**Student:** I have a metal line with two cuts across it, and I want the variance of the length left between them. Each cut has an error in position and an error in width. Can't I add up the variances of the two cuts and be done?

**Lecturer:** That works if the two cuts share no error. Cuts printed from one mask do share some, so we start with the geometry and name each error separately.

Let $x$ run along the line. Cut 1 lies on the left, with centre $x_1$ and width $w_1$; cut 2 lies on the right, with centre $x_2$ and width $w_2$. Each cut severs the line, has straight edges perpendicular to it, and removes the metal within half a width on either side of its centre. The segment therefore runs from the right edge of cut 1 to the left edge of cut 2:

$$E_1=x_1+\frac{w_1}{2},\qquad E_2=x_2-\frac{w_2}{2}.$$

Its length is

$$L=E_2-E_1=x_2-x_1-\frac{w_1+w_2}{2}.$$

I take $L$ as a signed distance, which equals the metal length whenever it is positive.

**Student:** And the errors?

**Lecturer:** Let $m(i)$ be the mask that carries cut $i$. With nominal centres $X_i$ and a common nominal width $W$, write

$$x_i=X_i+o_{m(i)}+p_i,\qquad w_i=W+g_{m(i)}+\ell_i.$$

The premises are these:

- $p_i$ is the local placement error of cut $i$, with standard deviation $\sigma_p$.
- $\ell_i$ is the local width error of cut $i$, with standard deviation $\sigma_\ell$.
- $g_m$ is the width error common to all cuts of mask $m$, with standard deviation $\sigma_g$.
- $o_m$ is the overlay error of mask $m$ along the line, measured from a common reference layer and equal for all its cuts, with standard deviation $\sigma_o$.
- All these errors have zero mean and are mutually independent. In particular, different masks have independent $o_m$ and independent $g_m$.

The widths here are full widths, and every $\sigma$ is one standard deviation.

**Student:** Then $L$ is linear in the errors. What rule do you use for its variance?

**Lecturer:** Let $u_k$ be independent errors with zero mean and standard deviations $\sigma_k$, and let $a_k$ be fixed coefficients. Expanding the square gives

$$\operatorname{Var}\Big(\sum_k a_ku_k\Big)=\sum_k a_k^2\langle u_k^2\rangle+\sum_{j\ne k}a_ja_k\langle u_ju_k\rangle=\sum_k a_k^2\sigma_k^2 .$$

The cross terms vanish because $\langle u_ju_k\rangle=\langle u_j\rangle\langle u_k\rangle=0$ for $j\neq k$. The rule requires that each independent error appear once, with its total coefficient. So we collect terms first and square afterwards.

## Both cuts on one mask

**Lecturer:** Put both cuts on mask A. Substitution gives

$$L=(X_2+o_A+p_2)-(X_1+o_A+p_1)-\frac{(W+g_A+\ell_1)+(W+g_A+\ell_2)}{2}.$$

The overlay cancels, and the two halves of $g_A$ add to a whole. With $L_0=X_2-X_1-W$,

$$L-L_0=p_2-p_1-\frac{\ell_1+\ell_2}{2}-g_A .$$

**Student:** The placement errors are subtracted. Shouldn't their variances be subtracted too?

**Lecturer:** The coefficients are $+1$ and $-1$, and both squares are $1$. Placement contributes $2\sigma_p^2$. Each local width error has coefficient $-\tfrac12$, so the pair contributes $2\cdot\tfrac14\sigma_\ell^2=\tfrac12\sigma_\ell^2$. The mask-wide width error has coefficient $-1$ and contributes $\sigma_g^2$. Hence

$$\boxed{\operatorname{Var}_{1}(L)=2\sigma_p^2+\frac{\sigma_\ell^2}{2}+\sigma_g^2}$$

**Student:** I object to the last term. Local and mask-wide errors both change the widths of two cuts. Why does one get a factor $\tfrac12$ and the other a factor $1$?

**Lecturer:** Look at what the segment loses. If the mask prints every cut wider by $g_A$, each cut takes $g_A/2$ from the segment, and the loss is $g_A$ in full. Its mean square is $\sigma_g^2$. The local loss is $(\ell_1+\ell_2)/2$, with mean square

$$\frac{\langle\ell_1^2\rangle+2\langle\ell_1\ell_2\rangle+\langle\ell_2^2\rangle}{4}=\frac{\sigma_\ell^2}{2}.$$

For the local errors the middle term is zero. For a shared error it equals $2\sigma_g^2$, which raises the sum from $\tfrac12\sigma_g^2$ to $\sigma_g^2$.

## Cuts on two masks

**Student:** Now move cut 2 to mask B.

**Lecturer:** The same substitution gives

$$L-L_0=p_2-p_1+o_B-o_A-\frac{\ell_1+\ell_2}{2}-\frac{g_A+g_B}{2}.$$

The local terms are unchanged. The two overlay errors have coefficients $\pm1$ and contribute $2\sigma_o^2$. The two mask-wide width errors have coefficients $-\tfrac12$ and contribute $\tfrac12\sigma_g^2$. Therefore

$$\boxed{\operatorname{Var}_{2}(L)=2\sigma_p^2+\frac{\sigma_\ell^2}{2}+\frac{\sigma_g^2}{2}+2\sigma_o^2}$$

**Student:** Suppose mask B is aligned to the pattern of mask A instead of to the reference layer. Do I still count overlay twice?

**Lecturer:** No, because that changes a premise. Then $o_B=o_A+d$, where $d$ is the error of aligning B to A, independent of the other errors and with standard deviation $\sigma_d$. The difference $o_B-o_A$ equals $d$, so $2\sigma_o^2$ is replaced by $\sigma_d^2$. The boxed result belongs to two masks that are each aligned independently to the common reference.

## Which assignment gives the smaller variance?

**Student:** Surely one mask must win, since its overlay cancels.

**Lecturer:** Subtract the two results:

$$\operatorname{Var}_2(L)-\operatorname{Var}_1(L)=2\sigma_o^2-\frac{\sigma_g^2}{2}.$$

This is positive when $\sigma_o>\sigma_g/2$ and negative when $\sigma_o<\sigma_g/2$. Splitting the cuts introduces overlay but averages two independent width errors. The sign depends on which effect is larger.

**Student:** If $\sigma_o>\sigma_g/2$, then, one mask is better for the segment in every respect?

**Lecturer:** Test that on the segment's centre, $C=(E_1+E_2)/2$. From the edge positions,

$$C=\frac{x_1+x_2}{2}+\frac{w_1-w_2}{4}.$$

On one mask, the overlay moves $C$ by $o_A$ and the mask-wide width error cancels:

$$\operatorname{Var}_1(C)=\frac{\sigma_p^2}{2}+\frac{\sigma_\ell^2}{8}+\sigma_o^2 .$$

On two masks, $C$ contains $(o_A+o_B)/2$ and $(g_A-g_B)/4$:

$$\operatorname{Var}_2(C)=\frac{\sigma_p^2}{2}+\frac{\sigma_\ell^2}{8}+\frac{\sigma_o^2}{2}+\frac{\sigma_g^2}{8}.$$

The difference is

$$\operatorname{Var}_2(C)-\operatorname{Var}_1(C)=-\frac14\left(2\sigma_o^2-\frac{\sigma_g^2}{2}\right).$$

So whenever splitting makes the length more variable, it makes the centre less variable relative to the reference layer, and the reverse.

**Student:** Is that a coincidence of the algebra?

**Lecturer:** It follows from the edges. A single edge has the variance

$$\operatorname{Var}(E_i)=\sigma_p^2+\sigma_o^2+\frac{\sigma_\ell^2+\sigma_g^2}{4}$$

under either assignment, because one edge involves one cut and one mask. Since $E_1=C-L/2$ and $E_2=C+L/2$, adding the edge variances cancels the covariance of $C$ and $L$:

$$\operatorname{Var}(E_1)+\operatorname{Var}(E_2)=2\operatorname{Var}(C)+\frac12\operatorname{Var}(L).$$

The left side is the same for both assignments. A rise in $\operatorname{Var}(L)$ must be paid for by a fall in $\operatorname{Var}(C)$ one quarter as large.

## What does the variance range over?

**Student:** Suppose I measure many copies of this segment within one exposed field, all with the same mask assignment. I compute their spread. Do I get your variance?

**Lecturer:** You get a part of it. In this model $o_m$ and $g_m$ are constant over that field, so they shift the mean length of all copies together. Let the local errors be independent from copy to copy. The variance among the copies is then

$$\operatorname{Var}(L\mid o,g)=2\sigma_p^2+\frac{\sigma_\ell^2}{2}$$

for both assignments. The shift of the mean is $-g_A$ on one mask and $o_B-o_A-(g_A+g_B)/2$ on two. Its variance over repeated exposures supplies the remaining terms of the boxed results. Those results describe one segment drawn from the ensemble of exposures, with fresh mask-wide errors at each draw.

## A short segment between vias

**Student:** Give me numbers for a segment that joins two vias in a standard cell.

**Lecturer:** Take a model segment with nominal length $L_0$ = 40 nm. With an assumed nominal cut width of 20 nm, the nominal centres of the cuts are 60 nm apart. The assumed standard deviations are $\sigma_p$ = 0.8 nm, $\sigma_\ell$ = 1.0 nm, $\sigma_g$ = 0.6 nm and $\sigma_o$ = 1.2 nm.

For one mask, the terms $2\sigma_p^2$, $\sigma_\ell^2/2$ and $\sigma_g^2$ are 1.28 nm², 0.500 nm² and 0.360 nm². Their sum is 2.14 nm².

For two masks, the first two terms stay. The width term becomes 0.180 nm², and overlay adds 2.88 nm². The sum is 4.84 nm².

**Student:** And as a chance of failure?

**Lecturer:** That needs two more assumptions: $L$ is normally distributed, and a segment fails if it is shorter than $L_{\min}$ = 36 nm. Its mean is $L_0$, so

$$P(L<L_{\min})=\frac12\operatorname{erfc}\!\left(\frac{L_0-L_{\min}}{\sqrt{2\operatorname{Var}(L)}}\right).$$

| Quantity | One mask | Two masks |
|---|---:|---:|
| Standard deviation of length (nm) | 1.46 | 2.20 |
| Standard deviation of centre (nm) | 1.37 | 1.10 |
| Probability that the segment is too short | 0.00313 | 0.0345 |

**Student:** So splitting the cuts hurts the length here and steadies the centre.

**Lecturer:** Yes. The assumed $\sigma_o$ exceeds $\sigma_g/2$, which decides both signs. Overlay supplies 59.5 per cent of the two-mask length variance. For this model segment, putting both cuts on one mask lowers the probability of a short segment, while the centre varies more relative to the reference layer.

$\sigma_o$ is varied in the plot of the standard deviations of length and centre, while $\sigma_p$ = 0.8 nm, $\sigma_\ell$ = 1.0 nm and $\sigma_g$ = 0.6 nm stay fixed. The two length curves cross at $\sigma_o=\sigma_g/2$ = 0.3 nm, and so do the two centre curves. Above this value one mask gives the steadier length and two masks the steadier centre; below it the order is reversed for both.

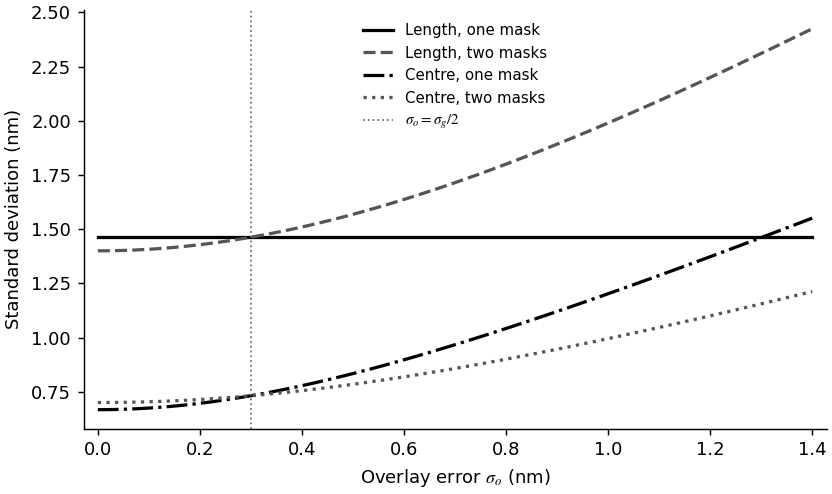

